Dear colleague,

When a wafer is electropolished through a contact ring at its edge, the current that dissolves metal at the centre must first cross the film. The resulting ohmic drop makes the current density larger at the edge than at the centre. Below I derive the profile and the ratio of edge to mean current density, and then put in numbers for your cobalt film.

PREMISES AND CONVENTIONS

1. The film is a disc of radius R with uniform thickness t and resistivity ρ. Its sheet resistance is Rs = ρ/t, in ohms. The potential φ is taken as uniform through the thickness, so the film current runs in the plane.

2. A continuous ring contact holds the film at one potential along r = R. Everything then depends on the radius r alone.

3. The wafer is the anode. The current density j(r) counts as positive when it leaves the metal for the electrolyte.

4. Electrolyte and interface act together as a resistance Rc for unit area, in Ω cm², the same at every point. Current crosses the electrolyte along the wafer normal, without spreading sideways. With a counter electrode at constant potential φc and a constant offset E0 of the electrode reactions,

j = u/Rc, where u(r) = φ(r) − φc − E0. (1)

5. The state is steady, and the potential is finite everywhere on the wafer.

THE BALANCE OF CURRENT

Let K(r) be the outward film current per unit length of circumference. Ohm's law in the film reads

K = −(1/Rs) dφ/dr. (2)

Take the ring between r and r + dr. In a steady state, the current entering at r equals the current leaving at r + dr plus the current leaving through the face:

2πr K(r) = 2π(r + dr) K(r + dr) + 2πr j(r) dr.

Dividing by 2π dr and letting dr go to zero gives

d(rK)/dr = −r j. (3)

Now insert (2). Since φc and E0 are constants, dφ/dr = du/dr = Rc dj/dr, and therefore

(1/r) d/dr (r dj/dr) = j/L², with L = √(Rc/Rs). (4)

The unit of Rc/Rs is that of an area, so L is a length. The scaled radius x = r/L turns (4) into

(x j′)′ = x j, (5)

where the prime means d/dx.

THE SOLUTION THAT IS FINITE AT THE CENTRE

Try the series f(x) = Σ c_k x^(2k), with k = 0, 1, 2, … and c_0 = 1. The operator (1/x)(x f′)′ turns x^(2k) into 4k² x^(2k−2). Equation (5) then requires 4k² c_k = c_(k−1), which gives

c_k = 1/[4^k (k!)²].

The ratio c_k/c_(k−1) = 1/(4k²) tends to zero, so the series converges for every x. Its sum is the modified Bessel function I0(x).

A second-order equation has a second independent solution, and we must show that it drops out. Let g be any solution of (5) that stays bounded as x → 0. Because x g is then integrable down to zero, (5) shows that x g′ has a limit there. A nonzero limit would make g grow like ln x, against the assumption, so x g′ → 0. Next, (5) gives

d/dx [x(I0 g′ − I0′ g)] = I0 (x g′)′ − g (x I0′)′ = I0 x g − g x I0 = 0.

The bracket is thus constant. As x → 0 both of its terms vanish, so the constant is zero. Hence (g/I0)′ = 0, and g is a multiple of I0. Premise 5 therefore leaves j = A I0(r/L), and the value at the edge fixes A:

j(r)/j(R) = I0(r/L)/I0(R/L). (6)

All coefficients c_k are positive, so j rises steadily from centre to edge.

THE MEAN CURRENT DENSITY

Define I1(x) = I0′(x) and a = R/L. The mean over the wafer is

j_mean = (2/R²) ∫ j r dr, from r = 0 to R.

By (4), r j is L² times the derivative of r dj/dr. The integral is therefore L² R (dj/dr) at r = R, the lower limit contributing nothing. From (6), dj/dr at the edge is j(R) I1(a)/[L I0(a)]. Thus

j_mean = j(R) · 2 I1(a)/[a I0(a)],

and the ratio we want, which I call q, is

q = j(R)/j_mean = (R/L) I0(R/L)/[2 I1(R/L)]. (7)

The same step gives the centre: j(0)/j_mean = a/[2 I1(a)].

WHAT THE RATIO TELLS YOU

For small a, the series gives I0(a) = 1 + a²/4 + … and 2 I1(a)/a = 1 + a²/8 + …. Their quotient is

q = 1 + a²/8 + O(a⁴), with a² = R² Rs/Rc = R² ρ/(t Rc). (8)

To leading order, the excess at the edge grows as the square of the wafer radius and inversely with film thickness.

The ratio q increases with a at every a, not just at small a. To see this, write r = sR, so that

1/q = 2 ∫ s I0(as)/I0(a) ds, from s = 0 to 1.

The derivative of ln[I0(as)/I0(a)] with respect to a is [p(as) − p(a)]/a, where p(y) = y I1(y)/I0(y). In terms of the series, p(y) is the average of 2k with weights c_k y^(2k). Differentiating this average shows that y p′(y) is the variance of 2k under the same weights, which is positive. So p increases, p(as) < p(a) for s < 1, the integral falls with a, and q rises. At fixed R, ρ and Rc, a thinner uniform film has a less uniform current.

Suppose also that each unit of charge dissolves the same volume of metal. The removal rate is then proportional to j, and the edge thins faster than the centre. A film that starts uniform does not stay so, and (6) and (7) describe it at the instant when its thickness is uniform.

The voltage follows from (1). The driving voltage at the contact is u(R) = Rc j(R) = q Rc j_mean, and the drop along the film from edge to centre is

u(R) − u(0) = Rc [j(R) − j(0)]. (9)

YOUR WAFER IN NUMBERS

Take a wafer of diameter 200 mm, contacted at its rim, so R = 100 mm, with a cobalt film of t = 200 nm. I assume a film resistivity ρ = 150 Ω nm and an area resistance Rc = 20 Ω cm². The results below belong to this model; they are not measured properties of cobalt. Let the mean current density be set to 100 A/m².

Sheet resistance: Rs = ρ/t = 0.750 Ω.
Decay length: L = √(Rc/Rs) = 51.6 mm.
Scaled radius: a = R/L = 1.94.
Edge to mean: q = 1.41.
Edge to centre: I0(a) = 2.18.

The current density is 141 A/m² at the edge and 64.6 A/m² at the centre. The driving voltage at the contact is u(R) = 0.282 V, of which 0.153 V is lost along the film between edge and centre.

For a uniform film of half the thickness, with ρ and Rc unchanged, L shrinks to 36.5 mm and the ratio of edge to mean current density rises to 1.74.

Equation (6), scaled to the set mean current density, gives the profiles j(r) plotted here for uniform films of 200 nm and 100 nm. Held fixed are R = 100 mm, ρ = 150 Ω nm, Rc = 20 Ω cm² and the mean of 100 A/m². Both curves rise from centre to edge, and that of the thinner film starts lower and ends higher.

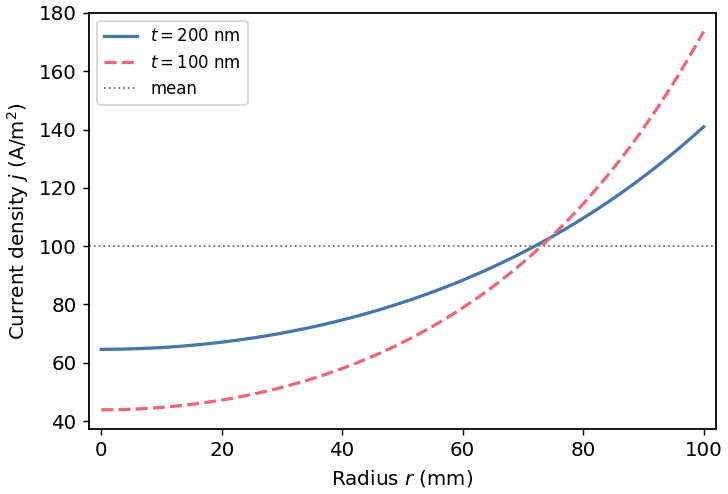

